Dear colleague,

An Arrhenius line drawn through the crystallisation time of a fragile undercooled liquid at $T_1$ underestimates the life at a lower temperature $T$. The premise is

$$\ln t=A+\frac{B}{T-T_0},\qquad B>0,\quad 0<T_0<T_g<T<T_1,$$

with $t$ in a fixed time unit and the law valid from $T$ to $T_1$, above the glass transition $T_g$.

**The bias**

With $x=1/T$ and $x_1=1/T_1$, $\ln t=A+Bx/(1-T_0x)$. Its slope at $x_1$ is $E_a/k_B=B/(1-T_0x_1)^2$, which fixes the tangent $\ln t_{\rm Arr}$. Subtraction gives

$$\Delta\equiv\ln\frac{t}{t_{\rm Arr}}=\frac{BT_0(x-x_1)^2}{(1-T_0x)(1-T_0x_1)^2}>0 .$$

**Dimensional analysis**

$A$ cancels. Four temperatures remain, hence three groups: $b=B/T$, $\theta=T_0/T$ and $r=T_1/T$. In these,

$$\Delta=\frac{b\,\theta}{1-\theta}\left(\frac{r-1}{r-\theta}\right)^2 .$$

**Regimes**

Each group is varied with the other two fixed.

*Strength $b$.* $\Delta$ is linear in $b$. The missed fraction of the life, $u=1-t_{\rm Arr}/t=1-e^{-\Delta}$, is $\Delta-\Delta^2/2+\dots$ for small $b$ and tends to 1, with correction $-e^{-\Delta}$, for large $b$. The leading forms $\Delta$ and 1 meet at $\Delta=1$.

*Fragility $\theta$.* Expanding $(1-\theta)^{-1}$ and $(r-\theta)^{-2}$ for small $\theta$ gives

$$\Delta=b\theta\left(1-\frac1r\right)^2\left[1+\theta\left(1+\frac2r\right)+\dots\right].$$

For $\varepsilon=1-\theta\to0$, writing $r-\theta=r-1+\varepsilon$ gives

$$\Delta=\frac{b}{\varepsilon}\left[1-\varepsilon\,\frac{r+1}{r-1}+\dots\right].$$

Since $T_0<T_g$, $\varepsilon>1-T_g/T$, so this pole is a formal limit unless $T_g\to T$. The two leading forms would meet where $\theta(1-\theta)=r^2/(r-1)^2$. The left side is at most 1/4 and the right exceeds 1, so they never meet. I therefore take $\Delta=1$ as the crossover here too; it is unique because both factors of $\Delta$ rise with $\theta$.

*Extrapolation span $\rho=r-1$.* For small $\rho$,

$$\Delta=\frac{b\theta\rho^2}{(1-\theta)^3}\left[1-\frac{2\rho}{1-\theta}+\dots\right].$$

For large $r$, with the law formally continued upwards,

$$\Delta=\frac{b\theta}{1-\theta}\left[1-\frac{2(1-\theta)}{r}+\dots\right].$$

The leading forms meet at $\rho=1-\theta$, or $T_1=2T-T_0$, where $\Delta$ is a quarter of its plateau.

**Numbers for your temperatures**

For a model liquid standing in for undercooled Ge$_2$Sb$_2$Te$_5$, I assume $B=$ 2500 K, $T_0=$ 350 K and $T_g=$ 430 K. The results belong to this model. Extrapolating from 550 K to 480 K:

| Quantity | Value |
|---|---|
| Tangent activation energy $E_a$ | 1.63 eV |
| $t(T)/t(T_1)$, full law | 838 |
| $t_{\rm Arr}(T)/t(T_1)$, tangent | 150 |
| $\Delta$ | 1.72 |
| $t/t_{\rm Arr}$ | 5.57 |
| Missed fraction $u$ | 0.821 |
| Crossover in $B$ ($\Delta=1$) | 1460 K |
| Crossover in $T_0$ ($\Delta=1$) | 322 K |
| Crossover in $T_1$ ($2T-T_0$) | 610 K |

Your case lies beyond the crossovers in $B$ and $T_0$, but below that in $T_1$. The short-span expansion still fails you: its relative correction $2\rho/(1-\theta)$ is 1.08, larger than 1, so the two-term form has the wrong sign. Use the full expression for $\Delta$, and multiply the Arrhenius life by $e^{\Delta}$.

The full $\Delta$ is compared with its short-span and large-span leading forms as $T_1$ varies, with $T=$ 480 K, $B=$ 2500 K and $T_0=$ 350 K held fixed and the law formally continued upwards. At your span of 70 K the short-span form gives 4.07, against 1.72 from the full expression. Where the two leading forms cross, at a span of 130 K, the full curve lies well below both, and it approaches the plateau only slowly beyond.

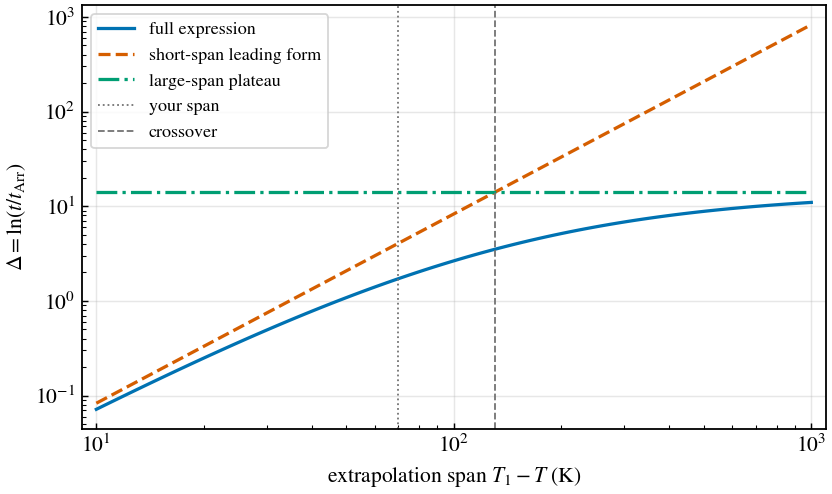

With best regards,

Your theorist